\section*{Etch per cycle: independence of the readings}

\textbf{Model.} A quartz microbalance follows the etching of an Al$_2$O$_3$ film. Its frequency shift is taken as proportional to the thickness removed. The readings at the cycle ends $k=0,\dots,N$, with $N>2$, are
\begin{equation}
z_k=z_0+gk+u_k ,
\end{equation}
with $z_0$ an unknown offset, $g$ the etch per cycle and $u_k$ an error of mean zero. With $x_k=k-N/2$, the least-squares (L) and endpoint (E) estimates are
\begin{equation}
\hat g_L=\frac1S\sum_{k=0}^N x_k z_k,\quad \hat g_E=\frac{z_N-\mathstrut z_{k=0}}{N},\quad S=\sum_{k=0}^N x_k^2=\frac{N(N+1)(N+2)}{12}.
\end{equation}
Here $z_{k=0}=z_0+u_0$ is the first reading.

\textbf{Where independence enters.} For any errors of finite variance,
\begin{equation}
\mathrm{Var}\,\hat g_L=\frac1{S^2}\sum_{k,l}x_kx_l\,\mathrm{Cov}(u_k,u_l).
\end{equation}
Independent errors of variance $s^2$ remove every term with $k\neq l$:
\begin{equation}
\mathrm{Var}\,\hat g_L=\frac{s^2}{S}=\frac{12s^2}{N(N+1)(N+2)},\qquad \mathrm{Var}\,\hat g_E=\frac{2s^2}{N^2}.
\end{equation}

\textbf{Dropping it.} Add random-walk drift to the white noise $e_k$:
\begin{equation}
u_k=e_k+\sum_{j=1}^{k}\eta_j .
\end{equation}
The steps $\eta_j$ have mean zero and variance $q$, and are independent of each other and of all $e_k$. Step $j$ shifts every reading from $k=j$ on, so its weight in $S\hat g_L$ is
\begin{equation}
\sum_{k=j}^{N}x_k=\frac{j(N+1-j)}2 .
\end{equation}
Squaring and summing over the steps,
\begin{equation}
\sum_{j=1}^N\frac{j^2(N+1-j)^2}{4}=\frac{S\,[(N+1)^2+1]}{10}.
\end{equation}
Hence
\begin{equation}
\mathrm{Var}\,\hat g_L=\frac{s^2}{S}\left[1+\frac{q}{s^2}\,\frac{(N+1)^2+1}{10}\right],\qquad
\mathrm{Var}\,\hat g_E=\frac{2s^2}{N^2}+\frac qN .
\end{equation}
Both variances are linear in $q$, so the first correction is the whole correction for this drift.

\textbf{Which estimate wins.} Subtraction gives
\begin{equation}
\mathrm{Var}\,\hat g_L-\mathrm{Var}\,\hat g_E=\frac{(N-1)(N-2)}{5N(N+1)(N+2)}\left(q-\frac{10s^2}{N}\right).
\end{equation}
Least squares has the smaller variance for $qN<10s^2$, the endpoints for $qN>10s^2$.

\textbf{Pure drift, $s=0$.} The least-squares variance tends to $6q/(5N)$ at large $N$; the endpoint variance is $q/N$. Since $z_0$ is unknown, a linear unbiased estimate of $g$ uses the differences $z_k-z_{k-1}=g+\eta_k$ alone. These are uncorrelated with equal variance. By the Gauss--Markov theorem their mean, $\hat g_E$, is the best linear unbiased estimate.

\textbf{Size for the microbalance.} Take $N=$ 50 cycles and assumed values: white noise 0.5 Hz rms, drift steps 0.05 Hz rms per cycle, conversion 0.04 nm/Hz. Then $s=$ 0.0200 nm and $\sqrt q=$ 0.00200 nm. The results belong to this model record.

\begin{center}
\begin{tabular}{lcc}
Standard deviation of $\hat g$ (pm) & white noise & with drift\\ \hline
least squares & 0.190 & 0.361\\
endpoints & 0.566 & 0.632
\end{tabular}
\end{center}

The drift term is 2.60 times the white-noise term in the least-squares variance. An error bar computed from independence is therefore too small by a factor 1.90. Least squares still beats the endpoints here; at these noise levels the order reverses beyond $N=10s^2/q=$ 1000 cycles.

With drift, the advantage of least squares first grows with the length of the record, then shrinks and is lost at $N=$ 1000 cycles, whereas with white noise alone it keeps growing. The curves give the standard deviation of $\hat g_L$ divided by that of $\hat g_E$ against $N$, with the white noise held at 0.5 Hz rms and the drift steps, where included, at 0.05 Hz rms per cycle.

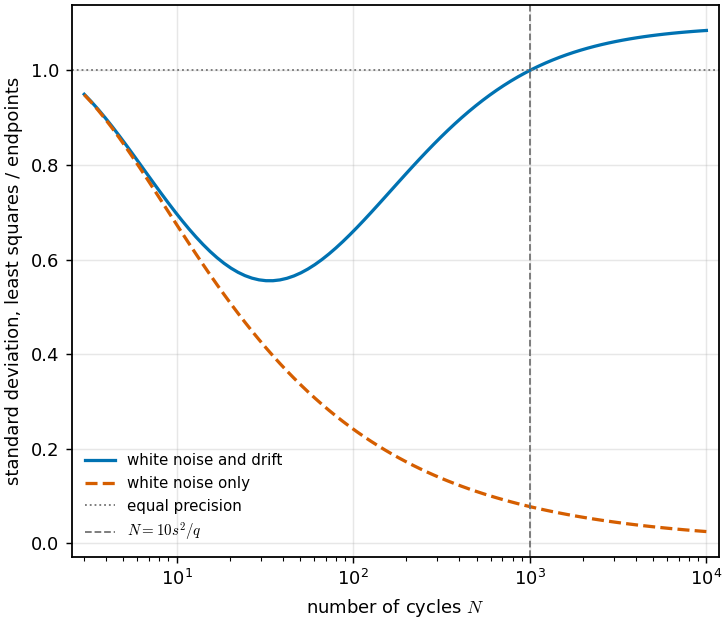

